# Deriving the Pryce spin Hamiltonian: $g$, $D$ and $E$ for a model of Mn³⁺ in rutile TiO₂

## Question

The orbital angular momentum has zero expectation value in an orbitally nondegenerate state. How can it still shift the $g$ factor and split the spin levels in zero field, and why are those two effects proportional to each other? I would like to see this worked out, with all factors and signs, for the following problem.

A Mn³⁺ ion ($3d^4$) replaces a Ti ion in rutile. Restrict its states to the Hund's-rule term $^5D$, with $L=2$ and $S=2$, and take

$$H=H_{\rm cf}+\lambda\,\mathbf L\cdot\mathbf S+\mu_B\,\mathbf B\cdot(\mathbf L+g_e\mathbf S).$$

Here $\mathbf L$ and $\mathbf S$ are in units of $\hbar$, $\mu_B>0$, and $g_e$ = 2.00232. Energies are quoted as wavenumbers, that is, divided by $hc$, so that $\mu_B$ corresponds to 0.46686 cm⁻¹/T. The spin–orbit constant of the term has the assumed value $\lambda$ = 90 cm⁻¹.

The site is modelled with $D_{2h}$ symmetry, with $x,y,z$ along its twofold axes. From the orbital states $|L,m\rangle$, with Condon–Shortley phases, form the real combinations

$$|u\rangle=|2,0\rangle,\qquad |v\rangle=\frac{|2,2\rangle+|2,-2\rangle}{\sqrt2},\qquad |xy\rangle=\frac{|2,2\rangle-|2,-2\rangle}{i\sqrt2},$$

$$|xz\rangle=\frac{|2,-1\rangle-|2,1\rangle}{\sqrt2},\qquad |yz\rangle=\frac{i\,(|2,-1\rangle+|2,1\rangle)}{\sqrt2}.$$

The states $u$ and $v$ transform like $3z^2-r^2$ and $x^2-y^2$. The crystal field $H_{\rm cf}$ has the eigenstates below, with assumed energies and an assumed mixing angle $\theta$ = 0.2 rad.

| $n$ | state $\phi_n$ | assumed energy $\Delta_n$ (cm⁻¹) |
|---|---|---|
| 0 | $xy$ | 0 |
| 1 | $u\cos\theta+v\sin\theta$ | 12000 |
| 2 | $-u\sin\theta+v\cos\theta$ | 20000 |
| 3 | $xz$ | 18000 |
| 4 | $yz$ | 24000 |

The tetragonal cell has $a_t$ = 4.59308 Å and $c_t$ = 2.95889 Å (compiled values at 295 K, Burdett 1987). In the model it holds two cation sites, related by a quarter turn about the tetragonal axis, and each has its $x$ axis along that axis. Mn³⁺ occupies a fraction $f$ = 0.1 % of the sites of each kind, and the ions do not interact.

**(a)** Derive the spin Hamiltonian to second order, and express $D$ and $E$ through the $g$ values.

**(b)** Evaluate $g_x$, $g_y$, $g_z$, $D$ and $E$.

**(c)** Find the five zero-field levels.

**(d)** For $\mathbf B\parallel z$, find the field at which the pair of levels with spin projection $\pm1$ is resonant at $\nu$ = 34 GHz.

**(e)** Find the susceptibility contributed by the term quadratic in $\mathbf B$.

**(f)** Compare the result with a numerical diagonalisation of $H$.

## Answer

The orbital moment vanishes in the unperturbed ground state, but spin–orbit coupling and the magnetic field both mix excited orbital states into it. They do so through the same operator $\mathbf L$, so a single tensor $\Lambda_{ij}$ fixes the $g$ shift, the zero-field splitting and the term quadratic in the field.

### Premises

Write $H=H_{\rm cf}+V$, where $V$ contains the spin–orbit and Zeeman terms. The derivation uses four premises.

1. The states are those of one $LS$ term with one constant $\lambda$, the nuclei are fixed, and $H$ contains all the interactions of the model.
2. $H_{\rm cf}$ acts on the orbital coordinates alone and is real in the coordinate representation, which expresses its invariance under time reversal.
3. Its ground state $\phi_0$ is nondegenerate, an orbital singlet, and its energy is taken as zero.
4. $V$ is small compared with the lowest excitation energy $\Delta_1$, and the energies are expanded to second order in $V$.

The last premise can be put in numbers. For $L=S=2$ the eigenvalues of $\mathbf L\cdot\mathbf S$ are $\tfrac12[J(J+1)-12]$ with $J=0,\dots,4$, and they run from $-6$ to $4$. The norm of the spin–orbit term is therefore $6\lambda$, and $6\lambda/\Delta_1$ = 0.045. The norm of the Zeeman term is $(2+2g_e)\mu_BB$, which at 1 T is a fraction 2.3 × 10⁻⁴ of $\Delta_1$.

Since $\lambda$, $\theta$ and the $\Delta_n$ are assumed, all numerical results below belong to the model.

### (a) The spin Hamiltonian

**Quenching of the orbital moment.** A real Hamiltonian has a basis of real eigenfunctions. The operator $\mathbf L=-i\sum_k\mathbf r_k\times\nabla_k$, summed over the electrons, is purely imaginary, so its matrix elements between real functions are purely imaginary. A diagonal element of a Hermitian operator is also real, and hence

$$\langle\phi_0|L_i|\phi_0\rangle=0,\qquad \langle\phi_n|L_i|\phi_0\rangle=i\,\ell_{ni}\quad(n\ge1),\tag{1}$$

with real numbers $\ell_{ni}$. Because $\phi_0$ is nondegenerate, the first equation says that $\mathbf L$ vanishes on the whole unperturbed ground level, which consists of $\phi_0$ times the $2S+1$ spin states.

**Elimination of the excited states.** Collect the terms of $V$ that contain $\mathbf L$:

$$V=Z+\mathbf L\cdot\mathbf K,\qquad Z=g_e\mu_B\,\mathbf B\cdot\mathbf S,\qquad \mathbf K=\lambda\mathbf S+\mu_B\mathbf B.$$

Both $Z$ and $\mathbf K$ act in spin space and leave the orbital state unchanged. Expand an eigenstate of energy $\varepsilon$ as $\Psi=\sum_n\phi_n\xi_n$, where each $\xi_n$ is a spin vector with $2S+1$ components. Projecting $H\Psi=\varepsilon\Psi$ on $\phi_n$ gives

$$(\Delta_n+Z-\varepsilon)\,\xi_n+\sum_{n'}\sum_j\langle\phi_n|L_j|\phi_{n'}\rangle K_j\,\xi_{n'}=0.\tag{2}$$

For a state that grows out of the ground level, $\xi_0$ is of order one, while $\varepsilon$ and the $\xi_n$ with $n\ge1$ are at least of first order in $V$. In the equation for $n\ge1$, the product $(Z-\varepsilon)\xi_n$ and the terms with $n'\ge1$ are then of second order. To first order there remains

$$\xi_n=-\frac1{\Delta_n}\sum_j\langle\phi_n|L_j|\phi_0\rangle K_j\,\xi_0.\tag{3}$$

In the equation for $n=0$, the term with $n'=0$ vanishes by (1). Inserting (3) into the other terms gives an eigenvalue problem in spin space, correct to second order:

$$H_S\,\xi_0=\varepsilon\,\xi_0,\qquad H_S=Z-\sum_{ij}\Lambda_{ij}K_iK_j,\tag{4}$$

$$\Lambda_{ij}=\sum_{n\ge1}\frac{\langle\phi_0|L_i|\phi_n\rangle\langle\phi_n|L_j|\phi_0\rangle}{\Delta_n}=\sum_{n\ge1}\frac{\ell_{ni}\,\ell_{nj}}{\Delta_n}.\tag{5}$$

The last form shows that $\Lambda$ is real and symmetric, with the dimension of an inverse energy. It is also positive semidefinite, because $\mathbf w\cdot\Lambda\cdot\mathbf w=\sum_n(\sum_i\ell_{ni}w_i)^2/\Delta_n\ge0$ for any real vector $\mathbf w$.

**The three terms.** Multiply out the product in (4):

$$K_iK_j=\lambda^2S_iS_j+\lambda\mu_B\,(S_iB_j+B_iS_j)+\mu_B^2B_iB_j.$$

Since $\Lambda$ is symmetric, the two cross terms contribute equally, which produces a factor 2. The same symmetry removes the antisymmetric part of $S_iS_j$, so the commutators of the spin components leave no field-independent term linear in $\mathbf S$. The result is the Pryce spin Hamiltonian:

$$\boxed{H_S=\mu_B\,\mathbf B\cdot g\cdot\mathbf S+\mathbf S\cdot\mathsf D\cdot\mathbf S-\mu_B^2\,\mathbf B\cdot\Lambda\cdot\mathbf B}\tag{6}$$

$$g_{ij}=g_e\delta_{ij}-2\lambda\Lambda_{ij},\qquad \mathsf D_{ij}=-\lambda^2\Lambda_{ij}.\tag{7}$$

The orbital moment that you asked about follows from (3). To first order, the expectation value of $L_i$ in $\Psi$ comes from the cross terms between $\phi_0\xi_0$ and the admixed states:

$$\langle L_i\rangle=-2\sum_j\Lambda_{ij}\langle K_j\rangle=-2\lambda\sum_j\Lambda_{ij}\langle S_j\rangle-2\mu_B\sum_j\Lambda_{ij}B_j.$$

The first part is an orbital moment that follows the spin, and adding it to $g_e\langle S_i\rangle$ gives the tensor $g$. The second part is induced by the field and belongs to the last term of (6).

**The parameters $D$ and $E$.** Eliminating $\Lambda$ from (7) gives

$$\mathsf D_{ij}=\frac\lambda2\,(g_{ij}-g_e\delta_{ij}).\tag{8}$$

The tensors $\Lambda$, $g$ and $\mathsf D$ therefore share their principal axes. In those axes, the identity $S_x^2+S_y^2+S_z^2=S(S+1)$ turns the second term of (6) into

$$\mathbf S\cdot\mathsf D\cdot\mathbf S=D\left[S_z^2-\tfrac13S(S+1)\right]+E\,(S_x^2-S_y^2)+C,\tag{9}$$

where comparison of the coefficients of $S_x^2$, $S_y^2$ and $S_z^2$ gives

$$D=\mathsf D_{zz}-\tfrac12(\mathsf D_{xx}+\mathsf D_{yy}),\qquad E=\tfrac12(\mathsf D_{xx}-\mathsf D_{yy}),\qquad C=\tfrac13S(S+1)\operatorname{tr}\mathsf D.$$

Define $g_\parallel=g_z$ and $g_\perp=\tfrac12(g_x+g_y)$. The isotropic part of (8) cancels in both differences, which leaves

$$\boxed{D=-\lambda^2\left[\Lambda_{zz}-\tfrac12(\Lambda_{xx}+\Lambda_{yy})\right]=\frac\lambda2\,(g_\parallel-g_\perp)}\tag{10}$$

$$\boxed{E=-\frac{\lambda^2}2\,(\Lambda_{xx}-\Lambda_{yy})=\frac\lambda4\,(g_x-g_y)}\tag{11}$$

Because $\Lambda$ is positive semidefinite, no principal $g$ value exceeds $g_e$ when $\lambda>0$. The signs of $D$ and $E$ do not depend on the sign of $\lambda$, which enters them squared. Exchanging the labels $x$ and $y$ reverses $E$ and leaves $D$ unchanged.

### (b) The tensors of the model

Under the three twofold rotations, each of $xy$, $xz$ and $yz$ has its own pattern of signs, while $u$ and $v$ are both invariant. A $D_{2h}$ field can therefore mix $u$ with $v$ and no other pair, so the table has the general form for this symmetry.

The ladder operators give $L_-|2,2\rangle=2|2,1\rangle$ and $L_+|2,-2\rangle=2|2,-1\rangle$. With $L_x=(L_++L_-)/2$ and $L_y=(L_+-L_-)/2i$, one finds

$$L_x|xy\rangle=i|xz\rangle,\qquad L_y|xy\rangle=-i|yz\rangle,\qquad L_z|xy\rangle=-2i|v\rangle.$$

Inverting the mixing gives $v=\phi_1\sin\theta+\phi_2\cos\theta$. The nonzero numbers in (1) are thus

$$\ell_{3x}=1,\qquad \ell_{4y}=-1,\qquad \ell_{1z}=-2\sin\theta,\qquad \ell_{2z}=-2\cos\theta.$$

No excited state is reached by two different components of $\mathbf L$, so (5) is diagonal in the site axes:

$$\Lambda_{xx}=\frac1{\Delta_3},\qquad \Lambda_{yy}=\frac1{\Delta_4},\qquad \Lambda_{zz}=4\left(\frac{\sin^2\theta}{\Delta_1}+\frac{\cos^2\theta}{\Delta_2}\right).\tag{12}$$

With energies in cm⁻¹, $\Lambda$ is in cm, $\lambda\Lambda$ is a pure number and $\lambda^2\Lambda$ is in cm⁻¹. The two parts of $\Lambda_{zz}$ are 1.32 × 10⁻⁵ cm from $\phi_1$ and 1.92 × 10⁻⁴ cm from $\phi_2$. Equations (7) and (12) then give:

| axis $i$ | $\Lambda_{ii}$ (cm) | $g_i-g_e$ | $g_i$ | $\mathsf D_{ii}$ (cm⁻¹) |
|---|---|---|---|---|
| $x$ | 5.556 × 10⁻⁵ | -0.01000 | 1.99232 | -0.4500 |
| $y$ | 4.167 × 10⁻⁵ | -0.00750 | 1.99482 | -0.3375 |
| $z$ | 2.053 × 10⁻⁴ | -0.03695 | 1.96537 | -1.6626 |

The mean transverse value is $g_\perp$ = 1.99357. From (10) and (11),

$D$ = ½ × 90 cm⁻¹ × (-0.02820) = **−1.269 cm⁻¹**,

$E$ = ¼ × 90 cm⁻¹ × (-0.00250) = **−0.05625 cm⁻¹**.

In frequency units these are −38.04 GHz and −1.686 GHz, and their ratio is $E/D$ = 0.0443. The constant in (9) is $C=2\operatorname{tr}\mathsf D$ = −4.900 cm⁻¹, a common shift of the five spin states.

The parameter $D$ is negative because $\Lambda_{zz}$ exceeds both transverse components: the matrix element of $L_z$ out of $xy$ has twice the magnitude of those of $L_x$ and $L_y$, and it enters squared. If the ground state were $u$ instead, $L_z|u\rangle=0$ would give $\Lambda_{zz}=0$, hence $g_z=g_e$ and $D=\tfrac12\lambda^2(\Lambda_{xx}+\Lambda_{yy})>0$. Within the model, the sign of $D$ distinguishes these two ground states.

### (c) Zero-field levels

Measure energies from $C$, and let $|M\rangle$ denote the eigenstates of $S_z$. For $S=2$ the axial term of (9) is diagonal with values $D(M^2-2)$, which are $2D$, $-D$ and $-2D$ for $|M|=2$, 1 and 0. The rhombic term is $\tfrac12E(S_+^2+S_-^2)$, and it changes $M$ by two:

$$\langle\pm2|\tfrac12E(S_+^2+S_-^2)|0\rangle=\sqrt6\,E,\qquad \langle1|\tfrac12E(S_+^2+S_-^2)|{-1}\rangle=3E.$$

Introduce $|M^\pm\rangle=(|M\rangle\pm|{-M}\rangle)/\sqrt2$ for $M=1,2$. The states $|1^\pm\rangle$ are eigenstates with energies $-D\pm3E$. The two couplings to $|0\rangle$ cancel in $|2^-\rangle$, which is an eigenstate with energy $2D$. They add in $|2^+\rangle$, which forms with $|0\rangle$ the block

$$\begin{pmatrix}2D&2\sqrt3\,E\\2\sqrt3\,E&-2D\end{pmatrix},\qquad \varepsilon=\pm2\sqrt{D^2+3E^2}.$$

With the values from (b), the levels in ascending order are:

| level | state | energy | value (cm⁻¹) |
|---|---|---|---|
| $\varepsilon_1$ | $2^+$ with an admixture of $0$ | $-2\sqrt{D^2+3E^2}$ | -2.5452 |
| $\varepsilon_2$ | $2^-$ | $2D$ | -2.5378 |
| $\varepsilon_3$ | $1^+$ | $-D+3E$ | 1.1001 |
| $\varepsilon_4$ | $1^-$ | $-D-3E$ | 1.4376 |
| $\varepsilon_5$ | $0$ with an admixture of $2^+$ | $2\sqrt{D^2+3E^2}$ | 2.5452 |

The five energies sum to zero, so $C$ is their centre of gravity. The overall splitting is $\varepsilon_5-\varepsilon_1$ = 5.090 cm⁻¹.

The $M=\pm1$ pair is split in first order in $E$, by $6|E|$, which corresponds to 10.1 GHz. The lowest pair is split through its coupling to $|0\rangle$, by

$$\delta=2\sqrt{D^2+3E^2}-2|D|=\frac{3E^2}{|D|}+O(E^4/|D|^3).$$

The closed form gives $\delta$ = 0.00747 cm⁻¹, or 224 MHz.

### (d) Resonance field

For $\mathbf B\parallel z$, equation (6) adds $g_z\mu_BBS_z-\mu_B^2\Lambda_{zz}B^2$ to the zero-field Hamiltonian. The second term shifts all five levels equally and cancels in a transition frequency. The first is diagonal in $M$, so the states $|1\rangle$ and $|{-1}\rangle$ still form a block of their own:

$$\begin{pmatrix}-D+g_z\mu_BB&3E\\3E&-D-g_z\mu_BB\end{pmatrix}.$$

Its eigenvalues are $-D\pm\Omega$, with $\Omega=\sqrt{9E^2+(g_z\mu_BB)^2}$. The resonance condition $h\nu=2\Omega$ has a solution for $h\nu\ge6|E|$, namely

$$B_{\rm res}=\frac{\sqrt{(h\nu/2)^2-9E^2}}{g_z\mu_B}.\tag{13}$$

In wavenumbers, $h\nu/2$ is 0.5671 cm⁻¹ and $3|E|$ is 0.1688 cm⁻¹, so the condition is met. For the site whose $z$ axis lies along the field,

$B_{\rm res}$ = (0.5414 cm⁻¹)/(0.9176 cm⁻¹/T) = **0.590 T**.

The operators $S_x$ and $S_y$ change $M$ by one and have no matrix elements inside this block. To find the element of $S_z$, write the eigenvectors as $(\cos\beta,\sin\beta)$ and $(-\sin\beta,\cos\beta)$, where $\sin2\beta=3E/\Omega$. The element of $S_z$ between them is $-\sin2\beta$, whose magnitude at resonance is $6|E|/h\nu$ = 0.298. The transition is therefore driven by the component of the microwave field along $z$, and at fixed frequency its squared matrix element is proportional to $E^2$.

### (e) The term quadratic in the field

The last term of (6) is a multiple of the unit matrix in spin space, so it factors out of the partition function of the five levels. For $k_BT\ll\Delta_1$, where the excited orbital states can be left out of that sum, it adds $-\mu_B^2\,\mathbf B\cdot\Lambda\cdot\mathbf B$ to the free energy of each ion, independently of temperature. Minus the gradient with respect to $\mathbf B$ is the induced moment, $2\mu_B^2\,\Lambda\cdot\mathbf B$.

Define the SI volume susceptibility as $\chi_{ij}=\mu_0\,\partial\mathcal M_i/\partial B_j$, where $\mathcal M$ is the magnetisation. With $N$ ions per unit volume, this Van Vleck term contributes $2\mu_0N\mu_B^2\bar\Lambda_{ij}$, where the bar denotes the average over the two sites. Both sites have $x$ along the tetragonal axis, and the quarter turn exchanges their $y$ and $z$ directions. Along that axis and in the basal plane, therefore,

$$\chi_{\rm axis}=2\mu_0N\mu_B^2\,\Lambda_{xx},\qquad \chi_{\rm plane}=\mu_0N\mu_B^2\,(\Lambda_{yy}+\Lambda_{zz}).\tag{14}$$

The cell volume is $a_t^2c_t$ = 62.42 Å³, which gives $N=2f/(a_t^2c_t)$ = 3.20 × 10²⁵ m⁻³ and $\mu_0N\mu_B^2$ = 3.46 × 10⁻²⁷ J. Dividing the entries of the table in (b) by $hc$ converts them to SI units: $\Lambda_{xx}$ = 2.80 × 10¹⁸ J⁻¹ and $\Lambda_{yy}+\Lambda_{zz}$ = 1.24 × 10¹⁹ J⁻¹. The dimensionless results are

$\chi_{\rm axis}$ = **1.94 × 10⁻⁸** and $\chi_{\rm plane}$ = **4.30 × 10⁻⁸**.

These add to the susceptibility that comes from the two spin-dependent terms of (6).

### (f) Comparison with the full matrix

In the product basis $|2,m\rangle|M\rangle$, the Hamiltonian $H$ is a $25\times25$ matrix. It is built from $H_{\rm cf}=\sum_n\Delta_n|\phi_n\rangle\langle\phi_n|$ and

$$\mathbf L\cdot\mathbf S=L_zS_z+\tfrac12(L_+S_-+L_-S_+).$$

At $B=0$ its five lowest eigenvalues have the mean −4.910 cm⁻¹, to be compared with $C$ = −4.900 cm⁻¹. Measured from their respective means, the two sets of levels are:

| level | second order (cm⁻¹) | full matrix (cm⁻¹) | full minus second order (cm⁻¹) |
|---|---|---|---|
| $\varepsilon_1$ | -2.5452 | -2.5642 | -0.0190 |
| $\varepsilon_2$ | -2.5378 | -2.5574 | -0.0197 |
| $\varepsilon_3$ | 1.1001 | 1.1114 | 0.0113 |
| $\varepsilon_4$ | 1.4376 | 1.4454 | 0.0078 |
| $\varepsilon_5$ | 2.5452 | 2.5648 | 0.0196 |

The largest difference has magnitude 0.020 cm⁻¹, which is 0.39 % of the overall splitting. The gap of the lowest pair is 0.00678 cm⁻¹ in the full matrix, against 0.00747 cm⁻¹ from the spin Hamiltonian. At the field $B_{\rm res}$ found in (d), the full matrix puts the $M=\pm1$ transition at 33.97 GHz, against 34 GHz.

Equation (6) contains all terms through second order, so its error in zero field starts at order $\lambda^3$. A cubic remainder falls by a factor $10^3$ when $\lambda$ is divided by ten at fixed crystal field. Repeating both calculations with $\lambda/10$ reduces the largest difference by a factor of 950, close to that value.

The full matrix and the spin Hamiltonian are compared below as functions of $\lambda$, at $B=0$ and with $\theta$ and the $\Delta_n$ held at their assumed values. On the logarithmic axes, the two results for the overall splitting $\varepsilon_5-\varepsilon_1$ nearly coincide and grow as $\lambda^2$. The largest difference between corresponding levels, each measured from the mean of its set, stays close to a line proportional to $\lambda^3$, drawn through its value at the assumed $\lambda$ = 90 cm⁻¹.

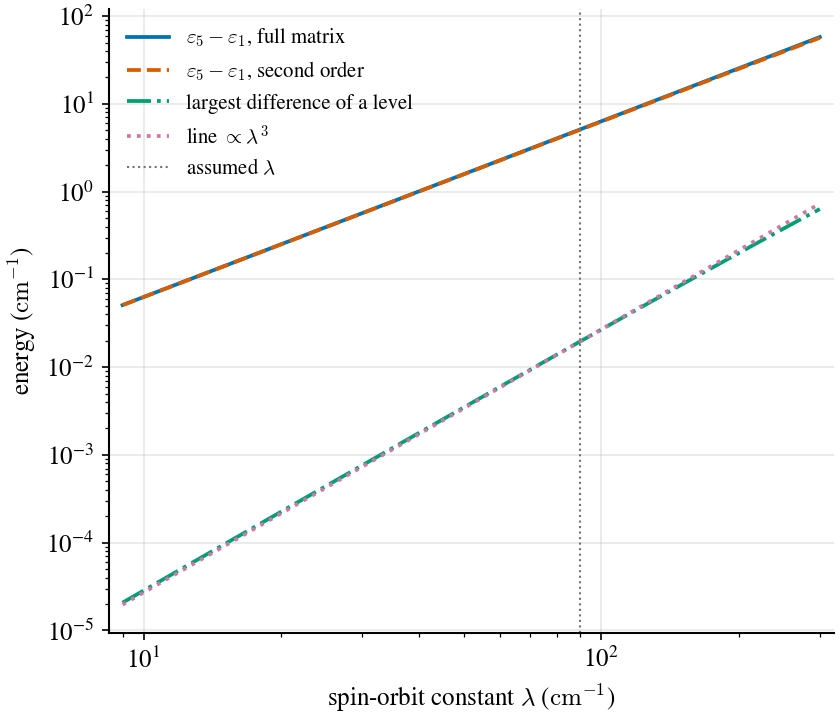

